# Why does J mixing not make the $^5D_0\to{}^7F_0$ line of Eu³⁺ appear at a $D_{2d}$ site?

I am modelling Eu³⁺ ($4f^6$) in YVO₄ as an ion at a site that I take to have $D_{2d}$ symmetry. For comparison I treat the same ion as a dopant in a nitride semiconductor, at a site that I take to be polar, $C_{3v}$. For an axial crystal field of rank two, with Wybourne parameter $B^2_0$, I have these rules:

- $^7F_1$ splits into $M=0$ at $+B^2_0/5$ and $M=\pm1$ at $-B^2_0/10$.
- $^7F_0$ acquires a $^7F_2$ weight $4(B^2_0)^2/(75\Delta^2)$ and shifts by $-4(B^2_0)^2/(75\Delta)$, where $\Delta$ is the distance between the two levels.

I would expect the same weight to give the borrowed intensity ratio $I(^5D_0\to{}^7F_0)/I(^5D_0\to{}^7F_2)$. Yet symmetry should forbid the 0–0 line at my first site, whatever the value of $B^2_0$. Can the coefficients be obtained from a model small enough to solve by hand? And how can the weight be nonzero while the line is absent?

## Answer

Your splitting holds to first order in $B^2_0$, and your weight and shift hold to second order. The intensity ratio needs one more factor. The $^7F_0$ state borrows from the $M=0$ component of $^7F_2$, so the weight has to be multiplied by the share of the $^5D_0\to{}^7F_2$ strength that this component carries. At a $D_{2d}$ site that share is zero. A model of five states gives all the coefficients in closed form.

### Premises and conventions

Keep the 49 states of a pure $^7F$ term, $L=S=3$. Angular momenta are in units of $\hbar$, energies are wavenumbers, and $M$ is the eigenvalue of $J_z$. Write $B\equiv B^2_0$ and take

$$H=\lambda\,(\mathbf L\cdot\mathbf S+12)+V,\qquad V=B\sum_{i=1}^{6}C^{(2)}_0(i),\qquad C^{(2)}_0=\tfrac12(3\cos^2\theta-1),$$

with $\lambda>0$. Since $\mathbf L\cdot\mathbf S=\tfrac12J(J+1)-12$, the levels at $B=0$ lie at $\lambda J(J+1)/2$. Thus $^7F_0$ is at zero, $^7F_1$ at $\lambda$ and $^7F_2$ at $\Delta=3\lambda$.

The $z$ axis is the principal axis of the site. A field component $C^{(2)}_q$ is invariant under the $S_4$ operation of $D_{2d}$ if $q$ is a multiple of 4, and under the threefold rotation of $C_{3v}$ if $q$ is a multiple of 3. Since $|q|\le2$, $V$ is the whole rank-two field at both sites. The model sets the fields of ranks four and six to zero.

### The field acting on one hole

For a single $f$ electron with orbital projection $m_l$, the angular integral is

$$\langle m_l|C^{(2)}_0|m_l\rangle=\frac{4-m_l^2}{15}.$$

The seven values add up to zero. The $^7F$ state with $M_S=3$ and $M_L=m$ is a single determinant: six spin-up electrons, with the orbital $m_l=-m$ empty. Its field energy is the sum over all seven orbitals, which is zero, minus the value for the empty one. Because $V$ conserves $M_L$ and does not act on spin, within the term

$$V=\frac{B}{15}\,(L_z^2-4).\tag{1}$$

### Three wavefunctions

$H$ conserves $M$, and a rotation by $\pi$ about $x$ shows that the blocks $M$ and $-M$ have the same energies. For $M\ge0$ use the basis $(-1)^{3-m}|M_L=m,\,M_S=M-m\rangle$, with $m=M-3,\dots,3$ and Condon–Shortley phases. From $\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12(L_+S_-+L_-S_+)$, each block is tridiagonal:

$$\begin{aligned}H_{mm}&=\lambda\,[12+m(M-m)]+\frac{B}{15}(m^2-4),\\ H_{m,m+1}&=-\frac{\lambda}{2}\sqrt{[12-m(m+1)]\,[12-(M-m)(M-m-1)]}.\end{aligned}\tag{2}$$

The $M=0$ block is a chain of seven sites. At $B=0$ it acts on amplitudes $c_m$ as

$$(Hc)_m=\frac{\lambda}{2}\Big\{[12-m(m+1)](c_m-c_{m+1})+[12-m(m-1)](c_m-c_{m-1})\Big\}.$$

Inserting $c_m=1$, $m$ and $m^2-4$ returns the same functions multiplied by $0$, $\lambda$ and $3\lambda$. These are therefore the states $|J,0\rangle$ with $J=0,1,2$. Normalised, they are

$$|0,0\rangle:\ \frac1{\sqrt7},\qquad |1,0\rangle:\ \frac{m}{\sqrt{28}},\qquad |2,0\rangle:\ \frac{m^2-4}{\sqrt{84}}.$$

The matrix elements of (1) follow from four sums over $m=-3,\dots,3$:

$$\sum m^2=28,\quad \sum m^4=196,\quad \sum(m^2-4)^2=84,\quad \sum(m^2-4)^3=132.$$

**The ground state.** Multiplying the constant function by $B(m^2-4)/15$ gives a multiple of the $J=2$ function, with no remainder:

$$V|0,0\rangle=v\,|2,0\rangle,\qquad v=\frac{B}{15}\sqrt{\frac{84}{7}}=\frac{2B}{5\sqrt3},\qquad v^2=\frac{4B^2}{75}.\tag{3}$$

So $^7F_0$ has no first-order shift, and it couples directly to a single one of the other 48 states.

**Its partner.** The diagonal element of that state is

$$u=\langle2,0|V|2,0\rangle=\frac{B}{15}\cdot\frac{132}{84}=\frac{11B}{105}.$$

**The $J=1$ level.** For $M=0$,

$$\langle1,0|V|1,0\rangle=\frac{B}{15}\cdot\frac{196-4\cdot28}{28}=\frac B5.$$

By rotational invariance, $L_x^2$, $L_y^2$ and $L_z^2$ have equal traces over the three $J=1$ states. The traces add up to $3L(L+1)=36$, so each is 12, and $L_z^2-4$ has trace zero. The states $M=\pm1$ therefore share $-B/5$ equally and have $-B/10$ each.

### The five-state model

Project $H$ onto the three $^7F_1$ states, $|0,0\rangle$ and $|2,0\rangle$. The state $|1,0\rangle$ is odd in $m$, while $V$, $|0,0\rangle$ and $|2,0\rangle$ are even, so it decouples. The states $|1,\pm1\rangle$ decouple because $M$ is conserved. In this model, then,

$$E_{1,0}=\lambda+\frac B5,\qquad E_{1,\pm1}=\lambda-\frac B{10}.\tag{4}$$

What remains is a $2\times2$ matrix in the basis $|0,0\rangle$, $|2,0\rangle$:

$$H_2=\begin{pmatrix}0&v\\ v&\Delta+u\end{pmatrix}.$$

For $\Delta+u>0$, define the mixing angle by $\tan2\chi=2v/(\Delta+u)$ with $|\chi|<\pi/4$. The eigenstates are

$$|g\rangle=\cos\chi\,|0,0\rangle-\sin\chi\,|2,0\rangle,\qquad |p\rangle=\sin\chi\,|0,0\rangle+\cos\chi\,|2,0\rangle.$$

The energy of the lower state $|g\rangle$ and its $^7F_2$ weight $w=\sin^2\chi$ are

$$E_0=\frac{\Delta+u-\sqrt{(\Delta+u)^2+4v^2}}{2},\qquad w=\frac12\left[1-\frac{\Delta+u}{\sqrt{(\Delta+u)^2+4v^2}}\right].\tag{5}$$

Expanding in $B/\Delta$ gives

$$E_0=-\frac{4B^2}{75\Delta}\left[1-\frac{11B}{105\Delta}+\dots\right],\qquad w=\frac{4B^2}{75\Delta^2}\left[1-\frac{22B}{105\Delta}+\dots\right].\tag{6}$$

The leading terms are your rules. They can be expressed through the $^7F_1$ splitting $\delta=E_{1,0}-E_{1,\pm1}=3B/10$, which eliminates $B$: to leading order $w=\tfrac{16}{27}(\delta/\Delta)^2$ and $E_0=-\tfrac{16}{27}\delta^2/\Delta$.

### Comparison with the general statement

For the whole term, with $L$ coupled to $S$ in that order, the Wigner–Eckart theorem and the recoupling formula give

$$\langle J,M|V|J',M\rangle=(-1)^{J+J'-M}B\sqrt{\frac{28}{15}(2J+1)(2J'+1)}\begin{pmatrix}J&2&J'\\-M&0&M\end{pmatrix}\begin{Bmatrix}3&J&3\\J'&3&2\end{Bmatrix}.\tag{7}$$

Here $\sqrt{28/15}$ is the reduced orbital matrix element, fixed by requiring agreement with (1). For $J=J'=1$, (7) gives $B(2-3M^2)/10$. For $J=0$, the $3j$ symbol forces $J'=2$ and the element is $v$.

Within each $M$ block the unperturbed levels are nondegenerate, so ordinary perturbation theory applies for $|B|\ll\lambda$. It gives (4) at first order and the leading terms of (6) at second order. These leading results use pure $^7F$ states but not the relation $\Delta=3\lambda$, so they hold for other level spacings too.

Equation (7) also supplies the first terms that the five-state model leaves out.

**For $^7F_1$ they are of second order.** The state $|1,0\rangle$ couples to $|3,0\rangle$ with squared element $6B^2/175$. The states $|1,\pm1\rangle$ couple to $|2,\pm1\rangle$ and $|3,\pm1\rangle$ with squared elements $B^2/100$ and $4B^2/175$. The energy denominators are $2\lambda$ for $J=2$ and $5\lambda$ for $J=3$, so

$$E^{(2)}_{1,0}=-\frac{6}{175}\,\frac{B^2}{5\lambda},\qquad E^{(2)}_{1,\pm1}=-\frac{1}{100}\,\frac{B^2}{2\lambda}-\frac{4}{175}\,\frac{B^2}{5\lambda}.\tag{8}$$

**For $^7F_0$ the first missing energy term is of fourth order.** By (3), every perturbation path leaves and re-enters $|0,0\rangle$ through $|2,0\rangle$. The shortest path outside the model is $J=0\to2\to4\to2\to0$. With $^7F_4$ at $10\lambda$, it contributes

$$-\frac{v^2\,V_{24}^2}{10\lambda\,\Delta^2},\qquad V_{24}^2=|\langle4,0|V|2,0\rangle|^2=\frac{88B^2}{3675}.\tag{9}$$

If fields of ranks four and six are restored, the triangle rule prevents them from connecting $J=1$ with itself or $J=0$ with $J=2$. They leave the first-order splitting and the leading $^7F_2$ weight unchanged. They add their own second-order terms to the shift of $^7F_0$, through $^7F_4$ and $^7F_6$.

### Numbers

Take the assumed values $\lambda$ = 350 cm⁻¹ and $B$ = −300 cm⁻¹ for both sites. The results belong to the model and are not data for either host. These values give $\Delta$ = 1050 cm⁻¹, $v$ = −69.3 cm⁻¹ and $u$ = −31.4 cm⁻¹.

The last column below comes from diagonalising (2) numerically, as a $7\times7$ matrix for $M=0$ and a $6\times6$ matrix for $M=1$.

| Quantity | Leading-order rules | Five states, (4) and (5) | Whole $^7F$ term |
|---|---|---|---|
| $E_{1,0}-\lambda$ (cm⁻¹) | -60.00 | -60.00 | -61.72 |
| $E_{1,\pm1}-\lambda$ (cm⁻¹) | 30.00 | 30.00 | 27.35 |
| $E_0$ (cm⁻¹) | -4.571 | -4.691 | -4.694 |
| $^7F_2$ weight $w$ | 0.004354 | 0.004563 | 0.004569 |

Going from five states to the whole term moves the two $^7F_1$ levels by −1.72 and −2.65 cm⁻¹, against −1.76 and −2.46 cm⁻¹ from (8). It moves $^7F_0$ by −0.0028 cm⁻¹, against −0.0027 cm⁻¹ from (9). For both $E_0$ and $w$, the closed form (5) lies closer to the full result than the leading-order rule does.

### What is borrowed

Treat the emitting $^5D_0$ level as a pure $J=0$ state $|e\rangle$. Describe electric-dipole transitions by an effective operator $\mathbf D$ of Judd–Ofelt form: it transforms as a vector under the site group and acts within the $f$ shell as a sum of tensors of ranks 2, 4 and 6. Take "intensity" to mean line strength, the squared matrix element summed over the three polarisations, with frequency factors removed.

A tensor of rank $k$ connects $J=0$ to $J=k$. Hence $\langle0,0|\mathbf D|e\rangle=0$, and the rank-two part supplies the strengths of the unmixed $^7F_2$ components:

$$s_M=\sum_{i=x,y,z}|\langle2,M|D_i|e\rangle|^2,\qquad s=\sum_M s_M,\qquad \eta=\frac{s_0}{s}.$$

Assume $s>0$, and keep the four components with $M\ne0$ unmixed. The amplitudes for reaching $|g\rangle$ and $|p\rangle$ are $-\sin\chi$ and $\cos\chi$ times the same vector $\langle2,0|\mathbf D|e\rangle$. The 0–0 line therefore gains the strength $ws_0$, and the $^7F_2$ group loses the same amount:

$$\frac{I(^5D_0\to{}^7F_0)}{I(^5D_0\to{}^7F_2)}=\frac{\eta w}{1-\eta w}=\eta\,\frac{4B^2}{75\Delta^2}+O(B^3).\tag{10}$$

To leading order, the weight alone is thus an upper bound on the ratio in this model, reached at $\eta=1$.

**At a $D_{2d}$ site, $\eta=0$.** The group contains twofold rotations about three perpendicular axes $x$, $y$, $z$. The state $|e\rangle$ is invariant under all three, and so is $|2,0\rangle$, which transforms as $3z^2-r^2$. Each component of a vector changes sign under a twofold rotation about either of the other two axes. Each $\langle2,0|D_i|e\rangle$ therefore equals its own negative and vanishes.

The same argument applies to the magnetic dipole, since polar and axial vectors behave alike under rotations. It also holds to all orders in any field of $D_{2d}$ symmetry, because such a field mixes the two $J=0$ states with totally symmetric states alone.

**The two sites side by side.** Write the rank-two operator as a symmetric traceless Cartesian tensor $Q_{ij}$. Real combinations of the $^7F_2$ states correspond to five orthonormal symmetric traceless matrices $T^a$, and the Wigner–Eckart theorem gives $\langle a|Q_{ij}|e\rangle\propto T^a_{ij}$ with one common constant. The $M=0$ state has $T=\mathrm{diag}(-1,-1,2)/\sqrt6$, and the $x^2-y^2$ state has $T=\mathrm{diag}(1,-1,0)/\sqrt2$. The states $xz$, $yz$ and $xy$ each have two off-diagonal entries $1/\sqrt2$.

Assume the following dipole operators, each of which transforms as a vector under its site group. Squaring the entries of $T^a$ gives the relative strengths:

| Site | Assumed $\mathbf D$, up to a constant | $M=0$ | $xz$ | $yz$ | $xy$ | $x^2-y^2$ | $\eta$ |
|---|---|---|---|---|---|---|---|
| $D_{2d}$ | $(Q_{yz},Q_{zx},Q_{xy})$ | 0 | 1/2 | 1/2 | 1/2 | 0 | 0 |
| $C_{3v}$ | $(Q_{xz},Q_{yz},Q_{zz})$ | 2/3 | 1/2 | 1/2 | 0 | 0 | 2/5 |

With the same $\lambda$ and $B$, the two model sites have the same $^7F_1$ splitting, the same $^7F_0$ shift and the same weight $w$ = 0.00456. At the polar site, (10) gives an intensity ratio of 0.00183. At the $D_{2d}$ site it gives zero, because the component mixed into $^7F_0$ has no dipole strength to lend.

The field parameter $B$ is varied in the plot at fixed $\lambda$ = 350 cm⁻¹, which shows the weight $w$ common to both sites and the intensity ratio (10) at each. The five-state weight follows that of the whole term closely, while the leading-order rule falls below it for negative $B$ and lies above it for positive $B$. As the weight grows with $|B|$, the ratio at the $C_{3v}$ site stays near $2w/5$ and the ratio at the $D_{2d}$ site remains zero.

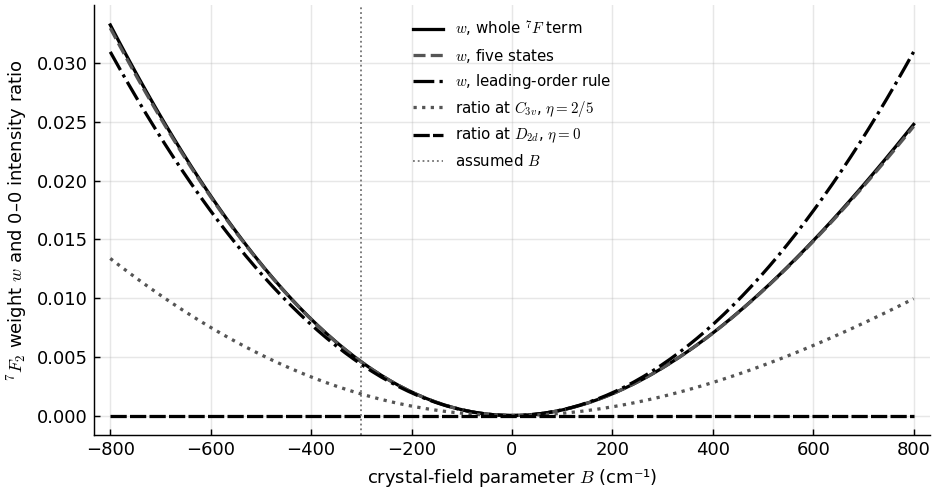

